\section{Thermal spike of a 100 eV carbon ion: counting activated jumps}

An energy $E$ released at a point in a cold medium spreads by heat conduction. While the surroundings of the point are hot, atoms can cross a barrier $Q$. The expected number of crossings grows as $E^{5/3}$. The problem below derives this law with its prefactor and evaluates it for a model of tetrahedral carbon.

\subsection{Problem}

A carbon ion of energy $E=100\,\mathrm{eV}$ enters a film of tetrahedral carbon. The film is replaced by a model medium with these assumed parameters:

\begin{itemize}
\item atomic density $n=150\,\mathrm{nm^{-3}}$,
\item attempt rate per atom $\nu=20\,\mathrm{ps^{-1}}$,
\item thermal diffusivity $D=0.2\,\mathrm{nm^2\,ps^{-1}}$,
\item barrier for an atomic jump $Q=1\,\mathrm{eV}$,
\item heat capacity per volume $C=3nk_B$, the classical value for harmonic vibrations.
\end{itemize}

The premises of the model are as follows.

\begin{itemize}
\item The whole energy $E$ becomes heat at the point $r=0$ at time $t=0$.
\item The medium is infinite, isotropic and initially at absolute temperature zero. $C$ and $D$ do not depend on temperature.
\item Each atom jumps at the local rate $\nu\exp[-Q/(k_BT)]$, where $T(r,t)$ is the absolute temperature. Jumps neither absorb nor release heat.
\end{itemize}

Find:

\begin{enumerate}
\item[(a)] the expected number $N$ of jumps caused by one ion;
\item[(b)] the mean time and the root-mean-square distance from the origin at which the jumps occur;
\item[(c)] the energy at which one jump is expected, and the effect of doubling $Q$;
\item[(d)] the number of jumps if the same energy is shared equally by two spikes so far apart that their heat fields do not overlap;
\item[(e)] the number of jumps if the heat is released at a flat, thermally insulating surface of a half-space instead of in the interior.
\end{enumerate}

\subsection{Solution}

\subsubsection{Temperature field}

Heat conduction with constant coefficients obeys $\partial T/\partial t=D\nabla^2T$. Energy conservation requires $C\int T\,d^3r=E$ at every $t>0$. The solution that starts from a point is
\begin{equation}
T(r,t)=\frac{E}{C\,(4\pi Dt)^{3/2}}\exp\!\left(-\frac{r^2}{4Dt}\right).
\label{eq:field}
\end{equation}

The barrier and the heat capacity define a volume and a length,
\begin{equation}
\ell^3=\frac{k_BE}{CQ}.
\label{eq:length}
\end{equation}
The unit of the right-hand side is $(\mathrm{eV\,K^{-1}})(\mathrm{eV})/[(\mathrm{eV\,nm^{-3}\,K^{-1}})(\mathrm{eV})]=\mathrm{nm^3}$. At the origin, Eq.~\eqref{eq:field} gives $k_BT=Q$ when $4\pi Dt=\ell^2$. Thus $\ell^2/(4\pi D)$ is the time after which the centre has cooled to the temperature $Q/k_B$.

\subsubsection{Number of jumps}

A volume element $d^3r$ contains $n\,d^3r$ atoms. The expected number of jumps is the rate summed over all atoms and all times:
\begin{equation}
N=n\nu\int_0^\infty dt\int_0^\infty 4\pi r^2\,dr\;
\exp\!\left[-\frac{Q}{k_BT(r,t)}\right].
\label{eq:count}
\end{equation}

Introduce the dimensionless variables
\begin{equation}
s=\frac{4\pi Dt}{\ell^2},\qquad u=\frac{r}{\sqrt{4Dt}}.
\end{equation}
Equations \eqref{eq:field} and \eqref{eq:length} then give
\begin{equation}
\frac{Q}{k_BT}=s^{3/2}e^{u^2}.
\end{equation}
The measures become
\begin{equation}
dt=\frac{\ell^2}{4\pi D}\,ds,\qquad
4\pi r^2\,dr=\frac{4}{\sqrt{\pi}}\,\ell^3s^{3/2}u^2\,du,
\end{equation}
where the second relation holds at fixed $t$. Insertion into Eq.~\eqref{eq:count} separates the physical parameters from a pure number:
\begin{equation}
N=\frac{n\nu\,\ell^5}{D}\;\frac{1}{\pi^{3/2}}
\int_0^\infty u^2\,du\int_0^\infty s^{3/2}
\exp\!\left(-s^{3/2}e^{u^2}\right)ds.
\label{eq:scaled}
\end{equation}
The order of integration may be chosen freely because the integrand is nonnegative.

The power $\ell^5$ has a direct origin: a factor $\ell^3$ comes from the heated volume and a factor $\ell^2/D$ from the duration of the heating. Since $\ell\propto E^{1/3}$, their product grows as $E^{5/3}$.

For the inner integral set $y=s^{3/2}$, so that $ds=\tfrac23y^{-1/3}dy$:
\begin{equation}
\int_0^\infty s^{3/2}\exp\!\left(-s^{3/2}e^{u^2}\right)ds
=\frac23\int_0^\infty y^{2/3}\exp\!\left(-y\,e^{u^2}\right)dy
=\frac23\,\Gamma\!\left(\tfrac53\right)e^{-5u^2/3}.
\end{equation}
The remaining integral is Gaussian:
\begin{equation}
\int_0^\infty u^2e^{-5u^2/3}\,du
=\frac{\sqrt{\pi}}{4}\left(\frac35\right)^{3/2}.
\end{equation}
Multiplication of the factors yields the five-thirds law with its prefactor:
\begin{equation}
N=K\,\frac{n\nu}{D}\left(\frac{k_BE}{CQ}\right)^{5/3},
\qquad
K=\frac{\Gamma(5/3)}{6\pi}\left(\frac35\right)^{3/2}=0.0223.
\label{eq:law}
\end{equation}

The premise of zero initial temperature is needed for a finite result. With an initial temperature $T_0>0$, the integrand in Eq.~\eqref{eq:count} would never fall below $\exp[-Q/(k_BT_0)]$, and the integral over infinite space and time would diverge.

\subsubsection{(a) Jumps per ion}

The assumed heat capacity is
\begin{equation}
C=3nk_B=0.0388\,\mathrm{eV\,nm^{-3}\,K^{-1}}.
\end{equation}
With $C=3nk_B$, Boltzmann's constant cancels from Eq.~\eqref{eq:length}:
\begin{equation}
\ell^3=\frac{E}{3nQ}
=\frac{100\,\mathrm{eV}}
{3\,(150\,\mathrm{nm^{-3}})(1\,\mathrm{eV})}
=0.222\,\mathrm{nm^3},
\qquad
\ell=0.606\,\mathrm{nm}.
\end{equation}
Equation \eqref{eq:law} now gives
\begin{equation}
N=0.0223\times
\frac{(150\,\mathrm{nm^{-3}})(20\,\mathrm{ps^{-1}})}
{0.2\,\mathrm{nm^2\,ps^{-1}}}
\left(0.222\,\mathrm{nm^3}\right)^{5/3}
=27.2.
\end{equation}
The units combine to $\mathrm{nm^{-3}\,ps^{-1}\,nm^{-2}\,ps\,nm^5}=1$, as a count requires. The value belongs to the model medium, since it rests on the assumed $n$, $\nu$, $D$, $Q$ and $C$.

\subsubsection{(b) When and where the jumps occur}

The integrand of Eq.~\eqref{eq:scaled} is the weight with which jumps are distributed over $s$ and $u$. An additional factor $s$ changes the inner integral to
\begin{equation}
\int_0^\infty s^{5/2}\exp\!\left(-s^{3/2}e^{u^2}\right)ds
=\frac23\,\Gamma\!\left(\tfrac73\right)e^{-7u^2/3}.
\end{equation}
Integration over $u$ and division by the unweighted result give
\begin{equation}
\langle t\rangle=\frac{\ell^2}{4\pi D}\,
\frac{\Gamma(7/3)}{\Gamma(5/3)}\left(\frac57\right)^{3/2}
=0.116\,\mathrm{ps}.
\label{eq:time}
\end{equation}

For the distance use $r^2=4Dt\,u^2$. The factor $t$ again produces the Gaussian $e^{-7u^2/3}$, and
\begin{equation}
\frac{\int_0^\infty u^4e^{-7u^2/3}\,du}
{\int_0^\infty u^2e^{-7u^2/3}\,du}=\frac{9}{14}.
\end{equation}
Therefore
\begin{equation}
\langle r^2\rangle=\frac{18}{7}\,D\langle t\rangle,
\qquad
\sqrt{\langle r^2\rangle}=0.244\,\mathrm{nm}.
\end{equation}

Two ratios put these results on the atomic scale:
\begin{equation}
\nu\langle t\rangle=2.32,\qquad
n^{1/3}\sqrt{\langle r^2\rangle}=1.30.
\end{equation}
The mean jump time is less than three attempt periods $1/\nu$, and the root-mean-square distance is less than two atomic lengths $n^{-1/3}$. The calculation thus applies continuum heat flow and a local Arrhenius rate at the scale of single atoms and single attempts. Both are premises of $N$, and the calculation does not establish them.

\subsubsection{(c) Energy for one jump and effect of the barrier}

At fixed medium parameters, Eq.~\eqref{eq:law} reads $N(E')=N(E)\,(E'/E)^{5/3}$. Setting $N(E_1)=1$ gives
\begin{equation}
E_1=E\,N(E)^{-3/5}
=(100\,\mathrm{eV})\,(27.2)^{-3/5}
=13.8\,\mathrm{eV}.
\end{equation}
This is the energy at which the expected count is one; it is no threshold, because $N(E)$ is positive for every $E>0$.

The barrier enters as $Q^{-5/3}$. Doubling $Q$ multiplies the number of jumps by $2^{-5/3}=0.315$. The dependence is a power law although each local rate is exponential in $Q$: a higher barrier shrinks the volume and the time in which $k_BT$ is comparable with $Q$.

\subsubsection{(d) The same energy in two spikes}

Each of the two separate spikes receives $E/2$. Their counts add:
\begin{equation}
N_{\mathrm{two}}=2\left(\frac12\right)^{5/3}N
=2^{-2/3}N=17.1.
\end{equation}
The total energy is unchanged, but the number of jumps falls to the fraction 0.630 of the single-spike value. The jumps per unit energy, $N/E$, grow as $E^{2/3}$, so concentrated heat causes more jumps than divided heat.

\subsubsection{(e) Heat released at the surface}

Let the medium fill the half-space $z>0$, with no heat flow through $z=0$. The field in Eq.~\eqref{eq:field} is symmetric in $z$ and has no heat flow through that plane. It therefore also satisfies the surface condition. The half-space contains half of the heat of the full field, so a release of $E$ into it requires the full-space solution for energy $2E$.

The jumps in the half-space are half of those in the corresponding full space:
\begin{equation}
N_{\mathrm{surf}}=\frac12\,N(2E)=\frac12\,2^{5/3}N
=2^{2/3}N=43.2.
\end{equation}
This result uses the same $Q$ and $\nu$ for atoms at the surface and in the interior. The insulating surface raises the count by the factor 1.59 because the heat spreads into half the solid angle.

Three parallel straight lines on logarithmic axes show the common five-thirds law, with the surface release highest and the two separate spikes lowest at every energy. They give the expected number of jumps against the total energy $E$ for fixed $n=150\,\mathrm{nm^{-3}}$, $\nu=20\,\mathrm{ps^{-1}}$, $D=0.2\,\mathrm{nm^2\,ps^{-1}}$, $Q=1\,\mathrm{eV}$ and $C=3nk_B$. The line for a single interior spike reaches one expected jump at $E_1=13.8\,\mathrm{eV}$.

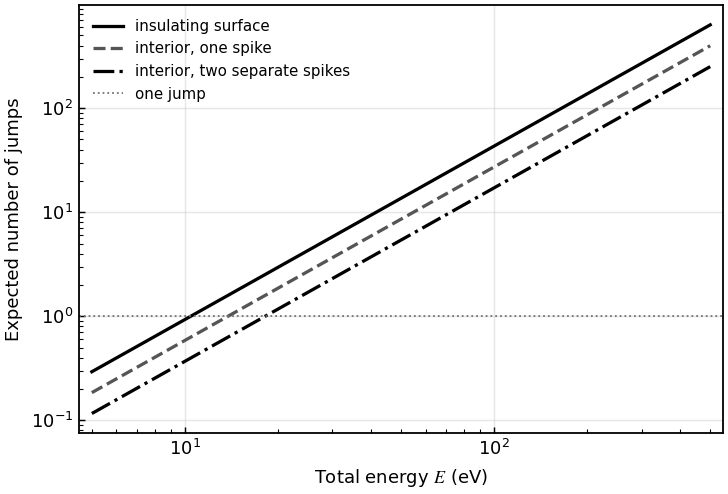

\subsection{Results}

\begin{center}
\begin{tabular}{ll}
\hline
Quantity for the model medium & Value\\
\hline
Jumps per ion, interior release & 27.2\\
Mean time of the jumps & 0.116 ps\\
Root-mean-square distance of the jumps & 0.244 nm\\
Energy for one expected jump & 13.8 eV\\
Jumps from two separate half-energy spikes & 17.1\\
Jumps per ion, release at an insulating surface & 43.2\\
\hline
\end{tabular}
\end{center}